# Why a thick oxide outlasts a thin one

An insulating oxide film under electrical stress collects defects until they bridge it. In the percolation model used here, the film is cut into cubic cells with edges of 1.3 nm. Each cell becomes defective at random, and the film breaks down once all $n$ cells of any one straight column are defective. Thickness is therefore counted by $n$, and defects build up at the same rate in every film.

## 1. Why does a larger film of the same thickness fail sooner?

Its cells are no weaker, but it has more columns, and one bad column is enough. If a film has $M$ columns and each is fully defective with a small chance $p$, the chance of survival is $(1-p)^M \approx e^{-Mp}$. By the time $Mp = 1$, 63 % of such films have failed.

The horizontal lines in panel (a) mark this condition, $p \approx 1/M$. A hundredfold larger area has a hundred times as many columns, so its line lies two decades lower. Every rising curve meets the lower line first.

## 2. Why does the penalty for area fade as the film gets thicker?

On each curve in panel (a), measure how far the grey square lies to the left of the black dot. The vertical step is the same every time, but the horizontal one shrinks steadily from $n=2$ to $n=9$.

The reason is the power $n$. If a single cell is defective with chance $\ell$, a whole column is defective with chance $\ell^n$. To make $\ell^n$ a hundred times smaller, $\ell$ must fall by a factor of $100^{1/n}$. That is 10 for two cells, but only 1.7 for nine.

The light blue curve turns this into time. Its square and dot are about two decades apart, so a tenfold change in $\ell$ takes a hundredfold change in time. Hence $\ell$ grows roughly as $\sqrt{t}$, and the breakdown time should vary with area $A$ as $A^{-2/n}$. For a thick film, a large change in area is paid for by a small change in time.

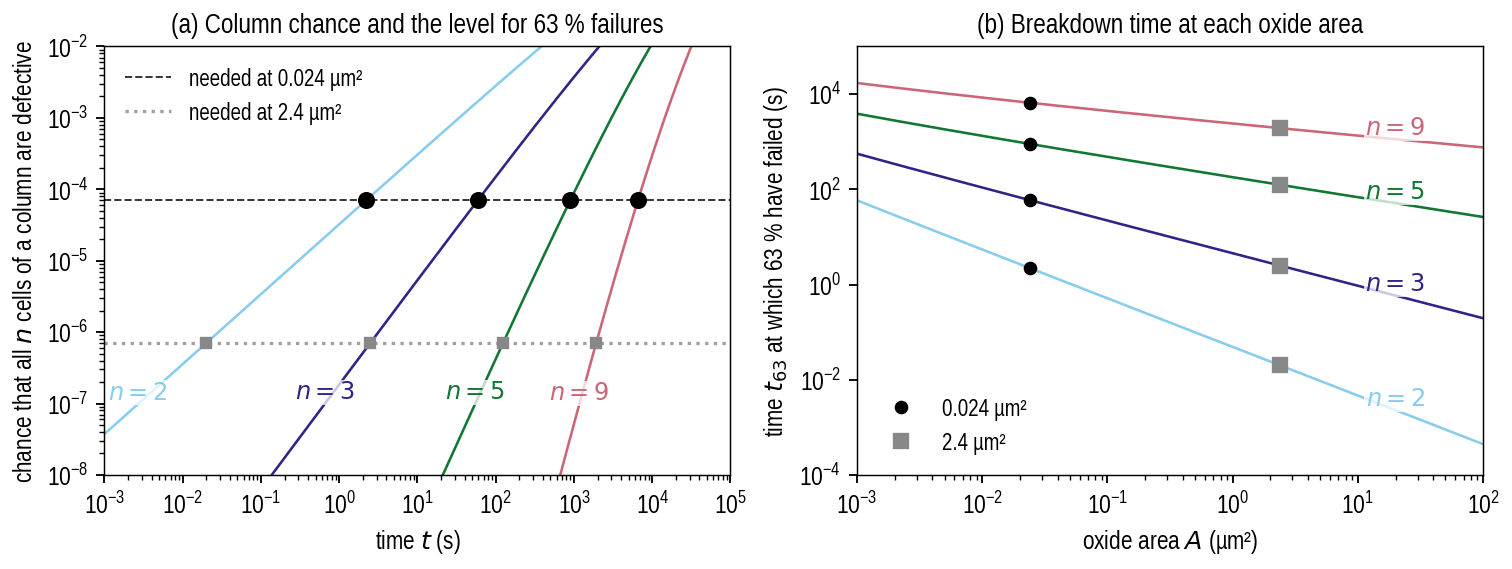

## 3. Why is the thickest film more sensitive to area than this rule allows?

Test the rule on the salmon curve in panel (b). Over the five decades of area drawn, $A^{-2/9}$ predicts that the breakdown time falls by a factor of $10^{10/9} \approx 13$. The end points of the curve give a factor of a little over 20.

What has gone wrong can be found from the black dots in panel (a). They all lie at a column chance of about $7\times10^{-5}$, and the $n$-th root gives the share of defective cells at that moment:

- $n=2$: $(7\times10^{-5})^{1/2} \approx 0.008$
- $n=9$: $(7\times10^{-5})^{1/9} \approx 0.35$

The thin film fails with fewer than one cell in a hundred defective. The thick one holds until about a third of its cells are defective, because nine defective cells in one column are still rare.

At that stage, many new defects land in cells that already have one, and these change nothing. The share $\ell$ now grows more slowly than $\sqrt{t}$, so a given change in $\ell$ takes a larger factor in time. This is why the salmon curve in panel (a) bends over towards the top, while the light blue one stays nearly straight over the range shown. The same saturation makes the salmon curve in panel (b) slightly steeper at small areas, where films survive long enough to become crowded with defects.

## 4. Could a film be so small that the advantage of thickness almost vanishes?

In panel (b), count the decades between the light blue and salmon curves, first at the grey squares and then at the black dots. The gap closes by about 1.5 decades when the area shrinks a hundredfold, or 0.75 per decade of area.

The smallest film in the model is a single column, with an area of $(1.3\ \text{nm})^2 \approx 1.7\times10^{-6}$ µm². This lies 4.15 decades to the left of the black dots. If the trend continued unchanged, the gap would close by a further $0.75 \times 4.15 \approx 3.1$ decades. Subtract that from your gap at the dots: very little remains.

The curves bend, so the end point is worth working out directly. For a single column, 63 % failures means $\ell^n = 0.632$. This requires $\ell = 0.795$ for two cells and $0.950$ for nine. With defects scattered at random, the mean number per cell is $-\ln(1-\ell)$, which gives 1.58 and 3.00. The model lets this number grow as $t^{0.49}$, so the breakdown times differ by a factor of

$$\left(\frac{3.00}{1.58}\right)^{1/0.49} \approx 3.7 .$$

A film 4.5 times as thick would last only 3.7 times as long. A lone column simply waits for its slowest cell, and the slowest of nine is not very much later than the slowest of two.

The enormous advantage at the marked areas therefore needs both thickness and a crowd of columns. With many columns, a thin film is betrayed early by a rare coincidence of two defects. A coincidence of nine is so much rarer that the thick film survives that early period, and fails only when defects have become common.

Time and hardware: the calculation behind this took under 0.01 s of wall time on one thread of Intel Xeon at 2.3 GHz. The host was shared, so the time is rough.
